MOTT–HUBBARD TO CHARGE-TRANSFER CROSSOVER OF THE GAP IN NiO-TYPE OXIDES

RESULT

An oxide contains metal ions with the configuration dⁿ and oxygen ions with a filled p shell. Let U be the d–d repulsion, Δ the charge-transfer energy between band centres, and W_d and W_p the full widths of the d and p bands. Define

G_MH = U − W_d
G_CT = Δ − (W_d + W_p)/2.

If both are positive, the gap is

E_g = min(G_MH, G_CT).

The gap is of Mott–Hubbard type for U − Δ < (W_d − W_p)/2 and of charge-transfer type for U − Δ > (W_d − W_p)/2.

CONVENTIONS AND PREMISES

(a) The gap is E_g = E(N+1) + E(N−1) − 2E(N), where E(N) is the lowest energy of the crystal with N electrons and N is the electron number of the insulator. The added electron and the hole are far apart, and their mutual interaction is zero.

(b) A metal ion with m electrons in its d shell has the energy E_ion(m) = ε_d m + U m(m − 1)/2. Multiplet splittings are left out. The number n lies between 1 and 9, so that the shell can both gain and lose an electron.

(c) An oxygen p electron has the level ε_p. Removing it costs −ε_p.

(d) The N-electron state has dⁿ on every metal ion and full p shells. A carrier hops over this background and leaves it unchanged. Hops that create carriers out of the background are left out.

(e) An added d electron and a d hole have bands of the same width W_d. Holes in the d and p bands do not mix.

(f) The gap is called Mott–Hubbard if the hole of lowest energy is a d hole, and charge-transfer if it is a p hole.

PROBLEM 1. LEVELS WITHOUT HOPPING

Find the level A at which a metal ion accepts an electron and the level B from which it gives one up. Express U and Δ through A, B and ε_p.

Solution

Answer: A = ε_d + nU and B = ε_d + (n − 1)U. Hence U = A − B and Δ = A − ε_p.

Proof. The addition level is

A = E_ion(n+1) − E_ion(n)
= ε_d + U[(n + 1)n − n(n − 1)]/2
= ε_d + nU.

Replacing n by n − 1 gives the removal level

B = E_ion(n) − E_ion(n−1) = ε_d + (n − 1)U.

Moving an electron between two distant metal ions turns the pair dⁿ, dⁿ into dⁿ⁺¹, dⁿ⁻¹. The cost is A − B = U.

Moving an electron from oxygen to a distant metal ion costs A − ε_p. This is the charge-transfer energy Δ.

Subtracting the two relations gives ε_p − B = U − Δ. The p level therefore lies above the d removal level if U > Δ, and below it if U < Δ. Since ε_p enters Δ but not U, the two energies can be varied independently.

PROBLEM 2. FROM HOPPING TO BAND EDGES

A carrier has one state per site on a chain, a square lattice or a simple cubic lattice with z nearest neighbours. Its site energy is c and its hopping matrix element is −t, with t > 0. Find the band edges and the full width W. Then find the lowest cost of an added d electron, a d hole and a p hole.

Solution

Answer: the band runs from c − W/2 to c + W/2 with W = 2zt. The lowest costs are

added d electron: A − W_d/2
d hole: −B − W_d/2
p hole: −ε_p − W_p/2.

Proof. A plane wave with wave vector k is an eigenstate, because every site sees the same neighbours. With lattice constant a, its energy is

E(k) = c − 2t Σ_i cos(k_i a),

where the sum runs over the z/2 lattice directions. Each cosine lies between −1 and 1. The minimum c − zt is reached at k = 0, and the maximum c + zt is reached where every k_i equals π/a. The difference is W = 2zt, and the edges lie symmetrically about c.

For the added electron c = A, which gives the cost A − W_d/2.

A hole costs minus the level from which the electron is taken. The cheapest hole therefore comes from the top of an occupied band. These tops are B + W_d/2 and ε_p + W_p/2, and changing their signs gives the other two costs.

The following problems use these edges alone. Their results therefore hold for any bands whose edges lie symmetrically about the centres A, B and ε_p.

PROBLEM 3. THE TWO CANDIDATE GAPS

Find the lowest energy of a separated electron–hole pair for each kind of hole, and from these the gap.

Solution

Answer: the pair with a d hole costs G_MH = U − W_d. The pair with a p hole costs G_CT = Δ − (W_d + W_p)/2. The gap is the smaller of the two, provided that it is positive.

Proof. The electron and the hole do not interact, so the pair energy is a sum of two terms that can be minimised separately. For a d hole,

G_MH = (A − W_d/2) + (−B − W_d/2) = U − W_d.

For a p hole,

G_CT = (A − W_d/2) + (−ε_p − W_p/2) = Δ − (W_d + W_p)/2.

The added electron enters the d shell in both cases, because the p shell is full. The energy E(N−1) belongs to the cheaper hole. Definition (a) therefore selects the smaller pair energy.

If the smaller value is zero or negative, creating a pair costs no energy. The background of premise (d) is then no longer separated by a gap from states with carriers.

PROBLEM 4. THE CROSSOVER

Find the line in the plane of U and Δ on which the character of the gap changes. Determine how the gap responds to U and Δ on either side, at fixed widths.

Solution

Answer: the line is U − Δ = (W_d − W_p)/2. On the Mott–Hubbard side the gap follows U with slope 1 and does not depend on Δ. On the charge-transfer side it follows Δ with slope 1 and does not depend on U.

Proof. The difference of the candidates is

G_MH − G_CT = U − W_d − Δ + (W_d + W_p)/2
= U − Δ − (W_d − W_p)/2.

If it is negative, the d hole is cheaper. If it is positive, the p hole is cheaper. It vanishes on the stated line, where the two candidates agree and the gap is continuous. The slopes follow from G_MH and G_CT.

The levels give the same line. The tops of the two occupied bands coincide if B + W_d/2 = ε_p + W_p/2, that is, if ε_p − B = (W_d − W_p)/2. By Problem 1 the left side is U − Δ.

For equal widths the line is U = Δ. A p band wider than the d band moves the crossover to U < Δ, because its top lies further above its centre.

PROBLEM 5. BROADENING BOTH BANDS

Both widths are multiplied by a factor s > 0, while U > 0 and Δ > 0 stay fixed. Find where the gap closes and whether its character changes on the way.

Solution

Answer: the gap closes at

s_c = min[U/W_d, 2Δ/(W_d + W_p)].

If U − Δ and W_d − W_p are non-zero and have the same sign, the candidates cross at

s* = 2(U − Δ)/(W_d − W_p),

where both have the value

G* = [2ΔW_d − U(W_d + W_p)]/(W_d − W_p).

The character changes within the insulator if G* > 0. If the two differences have opposite signs, the character is the same for every s between 0 and s_c.

Proof. The candidates become U − sW_d and Δ − s(W_d + W_p)/2. Both fall linearly with s, and the gap closes at the first zero, which is s_c.

Their difference is U − Δ − s(W_d − W_p)/2. It vanishes at s*, which is positive if the two differences have the same sign. Inserting s* into U − sW_d gives

G* = U − 2(U − Δ)W_d/(W_d − W_p),

and a common denominator gives the stated form. Since the smaller candidate falls with s, G* > 0 means s* < s_c.

For opposite signs, s* is negative. The difference of the candidates then keeps the sign of U − Δ for all s > 0.

PROBLEM 6. APPLICATION TO A MODEL OF CuO

Treat CuO in the formal ionic picture, with oxygen as O²⁻. The assumed model parameters are U = 8 eV, Δ = 3 eV, W_d = 1 eV and W_p = 3 eV. Find the gap, its character, the repulsion at which the character would change, and the common broadening that closes the gap.

Solution

Answer: the model has a charge-transfer gap of 1 eV. At fixed Δ and fixed widths, the character would change at U = 2 eV. The gap closes when both widths are multiplied by 1.50.

Proof. Neutrality requires Cu²⁺. A copper atom has 29 electrons, so the ion has 27. Of these, 18 fill the shells from 1s to 3p, and the remaining 9 occupy 3d. Hence n = 9. An added electron produces d¹⁰. A hole produces either d⁸ or an open oxygen p shell.

With the zero of energy at A, the band centres are A = 0, B = −U and ε_p = −Δ. The band edges are:

Band | lower edge (eV) | upper edge (eV)
empty d band (d⁹ → d¹⁰) | -0.5 | 0.5
filled p band | -4.5 | -1.5
filled d band (d⁹ → d⁸) | -8.5 | -7.5

The candidates are

G_MH = U − W_d = 7 eV
G_CT = Δ − (W_d + W_p)/2 = 1 eV.

The second is smaller and positive, so it is the gap. The crossover criterion agrees: U − Δ = 5 eV exceeds (W_d − W_p)/2 = −1 eV. The lowest added electron sits in the copper d shell, and the lowest hole sits in the oxygen p band.

The crossover repulsion is U = Δ + (W_d − W_p)/2 = 2 eV. Two further assumed values of U, on either side of it, show the change of slope found in Problem 4:

U (eV) | G_MH (eV) | G_CT (eV) | E_g (eV) | character
8.0 | 7.0 | 1.0 | 1.0 | charge-transfer
4.0 | 3.0 | 1.0 | 1.0 | charge-transfer
1.5 | 0.5 | 1.0 | 0.5 | Mott–Hubbard

The first two rows have the same gap, because U does not enter G_CT. In the third row the top of the filled d band has risen above the top of the p band, and the gap is U − W_d.

The gap E_g is plotted against U for the model's Δ = 3 eV and for two larger values of Δ, with W_d = 1 eV and W_p = 3 eV held fixed. All three curves share the rising Mott–Hubbard branch U − W_d. Each leaves it at U = Δ + (W_d − W_p)/2 for a flat charge-transfer branch, which lies higher for larger Δ.

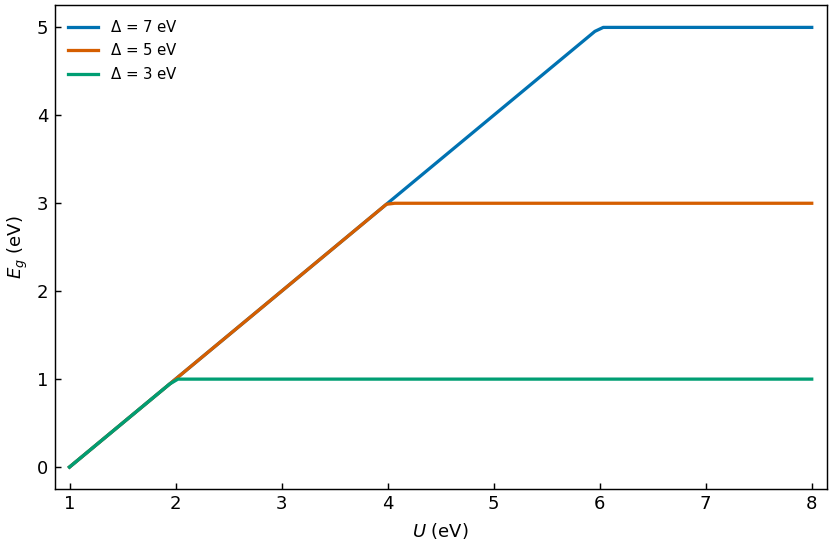

For the broadening, U/W_d = 8 and 2Δ/(W_d + W_p) = 1.50. The smaller value is s_c. Here U − Δ is positive and W_d − W_p is negative, so by Problem 5 the gap keeps its charge-transfer character until it closes.

These energies follow from the assumed parameters and are results of the model, not measured properties of CuO.